\section{Form factors of one- and two-electron 1s shells}

The amplitude with which an atom scatters X-rays elastically is proportional to the Fourier transform of its electron density, called the form factor. We derive this relation, evaluate the transform for a hydrogen-like 1s electron, and extend the result to two-electron ions described by a screened product function and by an open-shell function with two exponents.

\subsection{Premises and conventions}

We use SI units. The electron has mass $m$ and charge $-e$. The Bohr radius is $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, the Hartree energy is $E_{\mathrm h}=\hbar^2/(ma_0^2)=e^2/(4\pi\varepsilon_0a_0)$, and the classical electron radius is $r_e=e^2/(4\pi\varepsilon_0mc^2)$. The results hold under the following premises.

\begin{enumerate}
\item[(P1)] The atom or ion is isolated. Its nucleus is a point charge $Ze$, with $Z\ge1$, fixed at the origin. Its $N=1$ or $2$ electrons are nonrelativistic and interact with the nucleus and with each other through Coulomb forces.
\item[(P2)] The photon energy $\hbar\omega$ lies far above the binding energy and far below $mc^2$. Of the coupling to the radiation field, in the Coulomb gauge, we keep the term quadratic in the vector potential $\mathbf A$ and treat it in first order. The terms linear in $\mathbf A$ and the coupling to the spin are left out.
\item[(P3)] The scattering is elastic: the electrons are in the same normalised state $\Psi$ before and after it.
\item[(P4)] For one electron, $\Psi$ is the ground state. For two electrons, $\Psi$ is a spin singlet whose spatial part is a stated trial function, with parameters chosen to minimise the energy.
\end{enumerate}

The incident and scattered photons have wave vectors $\mathbf k$ and $\mathbf k'$ and real unit polarisation vectors $\boldsymbol\epsilon$ and $\boldsymbol\epsilon'$. By (P3) both wave vectors have the length $2\pi/\lambda$. With $2\theta$ the angle between them, the scattering vector and its length are
\begin{equation}
\mathbf q=\mathbf k-\mathbf k',\qquad q=\frac{4\pi\sin\theta}{\lambda}=4\pi s,\qquad s\equiv\frac{\sin\theta}{\lambda}.
\label{eq:q}
\end{equation}
The radial integrals below reduce to
\begin{equation}
\int_0^\infty r^n e^{-pr}\,dr=\frac{n!}{p^{\,n+1}},\qquad n=0,1,2,\dots,\quad \operatorname{Re}p>0.
\label{eq:gamma}
\end{equation}

\subsection{The form factor as a transform of the density}

By (P2) the perturbation is
\begin{equation}
H'=\frac{e^2}{2m}\sum_{j=1}^N\mathbf A^2(\mathbf r_j).
\end{equation}
In a normalisation volume $V$, each mode contributes to $\mathbf A$ the amplitude $(\hbar/2\varepsilon_0V\omega)^{1/2}\boldsymbol\epsilon$, multiplied by $e^{i\mathbf k\cdot\mathbf r}$ and an annihilation operator, together with the Hermitian conjugate. Scattering removes a photon from the mode $\mathbf k$ and creates one in the mode $\mathbf k'$. This pair of operators occurs twice in $\mathbf A^2$, so the matrix element is
\begin{equation}
M=\frac{e^2\hbar}{2m\varepsilon_0V\omega}\,(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')\,f(\mathbf q),\qquad
f(\mathbf q)=\Big\langle\Psi\Big|\sum_{j=1}^N e^{i\mathbf q\cdot\mathbf r_j}\Big|\Psi\Big\rangle .
\label{eq:M}
\end{equation}
The number of final photon states of one polarisation per unit energy and solid angle is $V\omega^2/(8\pi^3\hbar c^3)$, and the incident flux is $c/V$. Fermi's golden rule therefore gives
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{V}{c}\,\frac{2\pi}{\hbar}\,|M|^2\,\frac{V\omega^2}{8\pi^3\hbar c^3}
=r_e^2\,(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2\,|f(\mathbf q)|^2 .
\label{eq:cross}
\end{equation}
The factor in front of $|f|^2$ is the Thomson cross-section. Thus the form factor $f$ is the amplitude scattered by the atom in units of the amplitude scattered by one point electron.

The operator in Eq.~\eqref{eq:M} is a sum of one-electron terms, so its expectation value is fixed by the number density $\rho(\mathbf r)=\langle\Psi|\sum_j\delta(\mathbf r-\mathbf r_j)|\Psi\rangle$:
\begin{equation}
f(\mathbf q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r,\qquad f(0)=N .
\label{eq:ft}
\end{equation}
For a spherical density, take the polar axis along $\mathbf q$ and let $u$ be the cosine of the polar angle. The azimuth contributes $2\pi$, and $\int_{-1}^{1}e^{iqru}\,du=2\sin(qr)/(qr)$. Hence
\begin{equation}
f(q)=\frac{4\pi}{q}\int_0^\infty r\,\rho(r)\sin(qr)\,dr ,
\label{eq:radial}
\end{equation}
which is real and independent of the direction of $\mathbf q$.

Two limits follow for any density that is a finite sum of decaying exponentials in $r$, as each density in this section is. Expanding the sine for small $q$ gives
\begin{equation}
f(q)=N\Big[1-\frac{q^2\langle r^2\rangle}{6}+O(q^4)\Big],\qquad
\langle r^2\rangle=\frac1N\int r^2\rho\,d^3r .
\label{eq:small}
\end{equation}
For large $q$, put $g(r)=r\rho(r)$ and integrate by parts repeatedly. The boundary terms at infinity vanish, and those at the origin give $\int_0^\infty g\sin(qr)\,dr=g(0)/q-g''(0)/q^3+O(q^{-5})$. Since $g(0)=0$ and $g''(0)=2\rho'(0)$,
\begin{equation}
f(q)=-\frac{8\pi\rho'(0)}{q^4}+O(q^{-6}).
\label{eq:large}
\end{equation}
The initial decrease of $f$ thus measures the mean square radius per electron, and its tail measures the radial slope of the density at the nucleus.

\subsection{One electron in a 1s orbital}

Define a 1s orbital with a dimensionless exponent $\eta>0$ by
\begin{equation}
\phi_\eta(r)=\Big(\frac{\eta^3}{\pi a_0^3}\Big)^{1/2}e^{-\eta r/a_0}.
\label{eq:orbital}
\end{equation}
It is normalised, by Eq.~\eqref{eq:gamma} with $n=2$. On a spherical function the Laplacian acts as $r^{-1}(d^2/dr^2)\,r$, so $\nabla^2\phi_\eta=[\eta^2/a_0^2-2\eta/(a_0r)]\,\phi_\eta$ and
\begin{equation}
\Big[-\frac{\hbar^2}{2m}\nabla^2-\frac{Ze^2}{4\pi\varepsilon_0r}\Big]\phi_\eta
=E_{\mathrm h}\Big[-\frac{\eta^2}{2}+(\eta-Z)\frac{a_0}{r}\Big]\phi_\eta .
\end{equation}
For $\eta=Z$ the term in $1/r$ vanishes. Then $\phi_Z$ is an eigenfunction with energy $-Z^2E_{\mathrm h}/2$, and because it has no node it is the ground state.

We leave the exponent general and denote the transform of $\phi_\eta^2$ by $F_\eta(q)$. With $p=2\eta/a_0$ the density is $\phi_\eta^2=(p^3/8\pi)\,e^{-pr}$, and Eq.~\eqref{eq:radial} becomes
\begin{equation}
F_\eta(q)=\frac{p^3}{2q}\int_0^\infty r\,e^{-pr}\sin(qr)\,dr .
\end{equation}
Write the sine as the imaginary part of $e^{iqr}$ and use Eq.~\eqref{eq:gamma} with $n=1$ and with $p-iq$ in place of $p$:
\begin{equation}
\int_0^\infty r\,e^{-pr}\sin(qr)\,dr=\operatorname{Im}\frac{1}{(p-iq)^2}
=\operatorname{Im}\frac{(p+iq)^2}{(p^2+q^2)^2}=\frac{2pq}{(p^2+q^2)^2}.
\end{equation}
It follows that
\begin{equation}
F_\eta(q)=\frac{p^4}{(p^2+q^2)^2}=\Big[1+\Big(\frac{qa_0}{2\eta}\Big)^2\Big]^{-2}.
\label{eq:F}
\end{equation}
Setting $\eta=Z$ gives the form factor of the hydrogen-like ground state,
\begin{equation}
\boxed{\,f_{1s}(q)=\Big[1+\Big(\frac{qa_0}{2Z}\Big)^2\Big]^{-2}=\frac{1}{(1+x^2)^2},\qquad x=\frac{2\pi a_0s}{Z}.\,}
\label{eq:f1s}
\end{equation}

All hydrogen-like ions therefore share one curve in the variable $x$. It decreases monotonically from $1$ and reaches $1/2$ where $1+x^2=\sqrt2$, that is, at
\begin{equation}
s_{1/2}=\frac{Z}{2\pi a_0}\sqrt{\sqrt2-1}.
\label{eq:half}
\end{equation}
The width of the form factor grows as $Z$, while the radius of the orbital shrinks as $1/Z$. The limits of Eq.~\eqref{eq:F} are
\begin{equation}
F_\eta=1-\frac{(qa_0)^2}{2\eta^2}+O(q^4),\qquad
F_\eta=\frac{16\eta^4}{(qa_0)^4}+O(q^{-6}).
\label{eq:Flimits}
\end{equation}
They agree with Eqs.~\eqref{eq:small} and \eqref{eq:large}, because the density $\phi_\eta^2$ has $\langle r^2\rangle=3a_0^2/\eta^2$ and $\rho'(0)=-2\eta^4/(\pi a_0^4)$.

\subsection{Energy integrals for two electrons}

By (P4) the exponents of a two-electron function are found from its energy. In this subsection lengths are measured in units of $a_0$ and energies in units of $E_{\mathrm h}$. The Hamiltonian is then
\begin{equation}
H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac Zr ,
\end{equation}
where $r_{12}=|\mathbf r_1-\mathbf r_2|$. The singlet spin function is antisymmetric, so the spatial function must be symmetric in the two electrons.

Consider two orbitals of the form \eqref{eq:orbital} with exponents $a$ and $b$. Their product, $(ab)^{3/2}e^{-(a+b)r}/\pi$, is again an exponential, and is therefore proportional to the density of a third 1s orbital:
\begin{equation}
\phi_a\phi_b=S\,\phi_\kappa^2,\qquad \kappa=\frac{a+b}{2},\qquad
S=\frac{(ab)^{3/2}}{\kappa^3}=\frac{8(ab)^{3/2}}{(a+b)^3}.
\label{eq:product}
\end{equation}
Integrating over all space shows that $S$ is the overlap integral $\langle\phi_a|\phi_b\rangle$. The geometric mean of $a$ and $b$ does not exceed their arithmetic mean, so $0<S\le1$, with equality for $a=b$.

The kinetic matrix element is, after an integration by parts, $\frac12\int\nabla\phi_a\cdot\nabla\phi_b\,d^3r=abS/2$. Equation~\eqref{eq:gamma} gives $\int\phi_\eta^2\,r^{-1}d^3r=\eta$, so by Eq.~\eqref{eq:product} the matrix element of $1/r$ is $S\kappa$. The one-electron integrals are thus
\begin{equation}
h_{ab}=S\Big(\frac{ab}{2}-Z\kappa\Big),\qquad h_{aa}=\frac{a^2}{2}-Za .
\label{eq:h}
\end{equation}

For the repulsion we need the potential of the density $\phi_a^2$. By the shell theorem, the charge inside radius $r$ acts as if it were at the origin, and each shell of radius $t>r$ contributes its charge divided by $t$:
\begin{equation}
v_a(r)=\frac{4a^3}{r}\int_0^r t^2e^{-2at}\,dt+4a^3\int_r^\infty t\,e^{-2at}\,dt
=\frac1r-\Big(a+\frac1r\Big)e^{-2ar}.
\end{equation}
The Coulomb energy of the density $\phi_b^2$ in this potential follows from Eq.~\eqref{eq:gamma}, term by term:
\begin{equation}
\begin{aligned}
J(a,b)&=4b^3\int_0^\infty r^2e^{-2br}\,v_a(r)\,dr
=b-\frac{ab^3}{(a+b)^3}-\frac{b^3}{(a+b)^2}\\
&=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}.
\end{aligned}
\label{eq:J}
\end{equation}
For equal exponents, $J(a,a)=5a/8$. The exchange integral $K$ is the Coulomb energy of two copies of the distribution $\phi_a\phi_b$, and Eq.~\eqref{eq:product} reduces it to the case just found:
\begin{equation}
K(a,b)=S^2J(\kappa,\kappa)=\frac58\,S^2\kappa .
\label{eq:K}
\end{equation}

\subsection{The screened product function}

The first trial function puts both electrons in one orbital of adjustable exponent $\zeta$:
\begin{equation}
\Psi(\mathbf r_1,\mathbf r_2)=\phi_\zeta(r_1)\,\phi_\zeta(r_2).
\end{equation}
By Eqs.~\eqref{eq:h} and \eqref{eq:J} its energy is
\begin{equation}
\frac{E(\zeta)}{E_{\mathrm h}}=2h_{\zeta\zeta}+J(\zeta,\zeta)=\zeta^2-2Z\zeta+\frac58\,\zeta .
\label{eq:Eprod}
\end{equation}
This parabola has its minimum where $2\zeta-2Z+5/8=0$, so
\begin{equation}
\zeta=Z-\frac{5}{16},\qquad E=-\Big(Z-\frac5{16}\Big)^2E_{\mathrm h}.
\label{eq:zeta}
\end{equation}
Each electron occupies the hydrogen-like orbital of a nucleus whose charge number is screened by $5/16$.

For a symmetric spatial function the two electrons contribute equally to the density:
\begin{equation}
\rho(\mathbf r)=2\int|\Psi(\mathbf r,\mathbf r_2)|^2\,d^3r_2 .
\label{eq:rho2}
\end{equation}
For the product function this is $2\phi_\zeta^2$, and Eq.~\eqref{eq:F} gives
\begin{equation}
\boxed{\,f_{\mathrm{prod}}(q)=2\Big[1+\Big(\frac{qa_0}{2\zeta}\Big)^2\Big]^{-2},\qquad \zeta=Z-\frac5{16}.\,}
\label{eq:fprod}
\end{equation}
Without the repulsion the form factor would be $2F_Z$. Screening leaves $f(0)=2$ unchanged and compresses the curve along the $q$ axis by the factor $\zeta/Z$. Since $F_\eta(q)$ increases with $\eta$ at fixed $q>0$, screening lowers the form factor at every nonzero $q$. By Eq.~\eqref{eq:Flimits}, the ratio $f_{\mathrm{prod}}/(2F_Z)$ tends to $(\zeta/Z)^4$ at large $q$.

\subsection{The open-shell function}

The second trial function gives the electrons two different orbitals, with exponents $a\ge b>0$, and is symmetrised:
\begin{equation}
\Psi(\mathbf r_1,\mathbf r_2)=\frac{\phi_a(r_1)\phi_b(r_2)+\phi_b(r_1)\phi_a(r_2)}{\sqrt{2(1+S^2)}}.
\label{eq:open}
\end{equation}
The square of the numerator contains two direct terms, each of which integrates to $1$, and a cross term that integrates to $2S^2$. The function is therefore normalised.

Insert it in Eq.~\eqref{eq:rho2}. Integration over $\mathbf r_2$ turns the direct terms into $\phi_a^2$ and $\phi_b^2$, and the cross term into $2S\phi_a\phi_b$. With Eq.~\eqref{eq:product},
\begin{equation}
\rho=\frac{\phi_a^2+\phi_b^2+2S\,\phi_a\phi_b}{1+S^2}
=\frac{\phi_a^2+\phi_b^2+2S^2\phi_\kappa^2}{1+S^2}.
\end{equation}
The density is a weighted sum of three normalised 1s densities. The Fourier transform is linear, so Eq.~\eqref{eq:F} applies to each of them:
\begin{equation}
\boxed{\,f_{\mathrm{open}}(q)=\frac{F_a(q)+F_b(q)+2S^2F_{(a+b)/2}(q)}{1+S^2},\qquad
S^2=\frac{64\,a^3b^3}{(a+b)^6}.\,}
\label{eq:fopen}
\end{equation}
Besides the terms of the two orbitals there is an overlap term of exponent $(a+b)/2$. One factor $S$ in its weight comes from integrating over the other electron, and the second is the integral of the distribution $\phi_a\phi_b$ that is transformed. At $q=0$ the numerator equals $2+2S^2$, so $f_{\mathrm{open}}(0)=2$. For $a=b$ we have $S=1$ and recover the product form $2F_a$.

The exponents are again fixed by the energy. In the expectation value of $H$, the direct terms give $h_{aa}+h_{bb}+J$ and the cross terms give $2Sh_{ab}+K$, so
\begin{equation}
\frac{E(a,b)}{E_{\mathrm h}}=\frac{h_{aa}+h_{bb}+2S\,h_{ab}+J(a,b)+K(a,b)}{1+S^2}.
\label{eq:Eab}
\end{equation}
To separate the overall scale from the splitting, write
\begin{equation}
a=\kappa(1+\delta),\qquad b=\kappa(1-\delta),\qquad 0\le\delta<1,\qquad S^2=(1-\delta^2)^3 .
\label{eq:split}
\end{equation}
In the numerator of Eq.~\eqref{eq:Eab} the kinetic terms add up to $\kappa^2[1+\delta^2+S^2(1-\delta^2)]$ and the nuclear terms to $-2Z\kappa(1+S^2)$. Equations~\eqref{eq:J} and \eqref{eq:K} give the repulsion terms as $\kappa[(1-\delta^2)(5-\delta^2)+5S^2]/8$. Dividing by $1+S^2$ yields
\begin{equation}
\begin{aligned}
\frac{E}{E_{\mathrm h}}&=\kappa^2\,T(\delta)-\kappa\,U(\delta),\\
T(\delta)&=1+\delta^2\,\frac{1-S^2}{1+S^2},\qquad
U(\delta)=2Z-\frac58+\frac{\delta^2(6-\delta^2)}{8(1+S^2)}.
\end{aligned}
\label{eq:TU}
\end{equation}
Both $T$ and $U$ are positive. At fixed $\delta$ the minimum over $\kappa$ is therefore
\begin{equation}
\kappa=\frac{U(\delta)}{2T(\delta)},\qquad \frac{E}{E_{\mathrm h}}=-\frac{U(\delta)^2}{4T(\delta)},
\label{eq:Edelta}
\end{equation}
and a minimisation in the single variable $\delta$ remains. For small $\delta$ we have $1-S^2=3\delta^2+O(\delta^4)$, so $T=1+O(\delta^4)$ and
\begin{equation}
\frac{E}{E_{\mathrm h}}=\kappa^2-2Z\kappa+\frac58\,\kappa-\frac38\,\kappa\,\delta^2+O(\delta^4).
\end{equation}
The first three terms are the product energy \eqref{eq:Eprod}, and the term in $\delta^2$ is negative. A small splitting thus lowers the energy for every $Z$, and the best function of the form \eqref{eq:open} has $a\ne b$.

The effect of the splitting on the form factor follows by inserting the limits \eqref{eq:Flimits} in Eq.~\eqref{eq:fopen}. At small $q$ we use $a^{-2}+b^{-2}=2(1+\delta^2)/[\kappa^2(1-\delta^2)^2]$ and compare with Eq.~\eqref{eq:small}, which gives
\begin{equation}
\langle r^2\rangle=\frac{3a_0^2}{\kappa^2}\Big[1+\frac{\delta^2(3-\delta^2)}{(1-\delta^2)^2(1+S^2)}\Big].
\label{eq:r2open}
\end{equation}
At large $q$ we use $a^4+b^4=2\kappa^4(1+6\delta^2+\delta^4)$ and obtain
\begin{equation}
f_{\mathrm{open}}(q)=\frac{32\kappa^4}{(qa_0)^4}\Big[1+\frac{\delta^2(6+\delta^2)}{1+S^2}\Big]+O(q^{-6}).
\label{eq:tailopen}
\end{equation}
Both brackets exceed $1$ for $0<\delta<1$. Hence $f_{\mathrm{open}}$ lies below $2F_\kappa$ at small $q$ and above it at large $q$. A single-exponent curve $2F_\eta$ would need $\eta<\kappa$ to reproduce Eq.~\eqref{eq:r2open} and $\eta>\kappa$ to reproduce Eq.~\eqref{eq:tailopen}, so no choice of one screened exponent reproduces the open-shell form factor.

\subsection{Numerical illustration: hydrogen}

Take a hydrogen atom, $Z=1$, at $s=0.25$~\AA$^{-1}$ and $s=0.6$~\AA$^{-1}$. Since $\sin\theta\le1$, the larger value requires a photon energy of at least $2\pi\hbar cs=7.44$~keV. This is 547 times the binding energy $E_{\mathrm h}/2$ and 1.5\% of $mc^2$, so both points can be reached within the energy range of (P2).

With $a_0=0.5292$~\AA, the reduced variable of Eq.~\eqref{eq:f1s} is $x=0.8312$ at the first point and $x=1.995$ at the second. The form factors are
\begin{equation}
f_{\mathrm H}=\frac{1}{(1+0.6909)^2}=0.350,\qquad
f_{\mathrm H}=\frac{1}{(1+3.980)^2}=0.0403.
\end{equation}
Both points lie beyond the half-value point $s_{1/2}=0.194$~\AA$^{-1}$ of Eq.~\eqref{eq:half}. By Eq.~\eqref{eq:cross}, the elastic cross-section is 12.2\% of the Thomson value at the first point and 0.163\% at the second.

Adding a second electron to the same nucleus gives H$^-$. For the product function, Eq.~\eqref{eq:zeta} yields $\zeta=11/16$ and $E=-0.4727\,E_{\mathrm h}$. For the open-shell function, numerical minimisation of Eq.~\eqref{eq:Edelta} yields $\delta=0.572$ and $\kappa=0.661$, so that $a=1.039$, $b=0.283$, $S^2=0.305$ and $E=-0.5133\,E_{\mathrm h}$. The open-shell energy lies below $-E_{\mathrm h}/2$, the energy of a hydrogen atom and a distant electron at rest, whereas the product energy lies above it. Of the two trial functions, it is the open-shell one that binds the second electron. Equations~\eqref{eq:f1s}, \eqref{eq:fprod} and \eqref{eq:fopen} give the following values, those for H$^-$ being properties of the trial functions of (P4).

\begin{center}
\begin{tabular}{lcc}
\hline
$s$ (\AA$^{-1}$) & 0.25 & 0.6 \\
$q$ (\AA$^{-1}$) & 3.14 & 7.54 \\
\hline
H, $f_{1s}$ & 0.350 & 0.0403 \\
H$^-$, $f_{\mathrm{prod}}$ & 0.330 & 0.0225 \\
H$^-$, $f_{\mathrm{open}}$ & 0.363 & 0.0398 \\
\hline
\end{tabular}
\end{center}

The product function places both electrons in an orbital more diffuse than that of the atom, and at both points its form factor is smaller than that of the atom, although it describes twice as many electrons. The open-shell function keeps an inner orbital whose exponent differs from the atomic one by 3.9\%. The term $F_a$ of this orbital supplies 78\% of $f_{\mathrm{open}}$ at the first point and 88\% at the second. With the open-shell function, the second electron doubles the forward amplitude but changes the amplitude at these two values of $\sin\theta/\lambda$ by 3.9\% and 1.3\% in magnitude: the ratios $f_{\mathrm{open}}/f_{\mathrm H}$ are 1.039 and 0.987.

Compared with the form factor of the hydrogen atom, both form factors of H$^-$ start twice as high, but only the open-shell one stays close to the atomic curve at larger $s$. The figure shows the three on a logarithmic scale for $Z=1$, with $\zeta=11/16$ in $f_{\mathrm{prod}}$ and with $a=1.039$ and $b=0.283$ in $f_{\mathrm{open}}$. The open-shell curve falls fastest at first, because of its diffuse outer orbital, and nearly coincides with that of the atom from about $s=0.25$~\AA$^{-1}$ to the end of the range, whereas the product curve crosses both and drops below them.

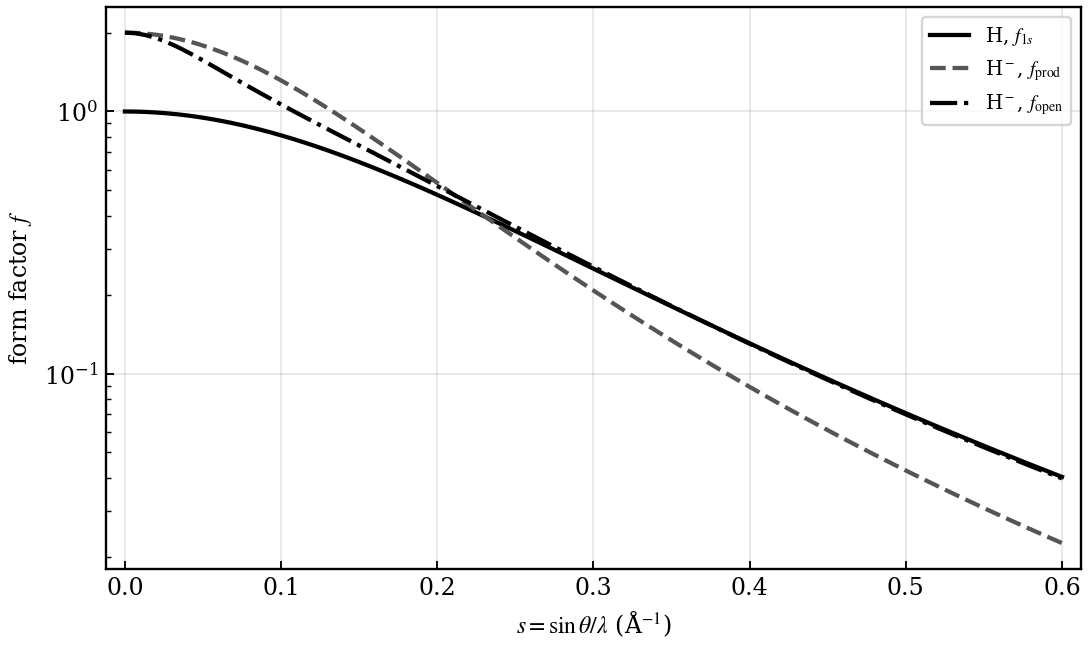

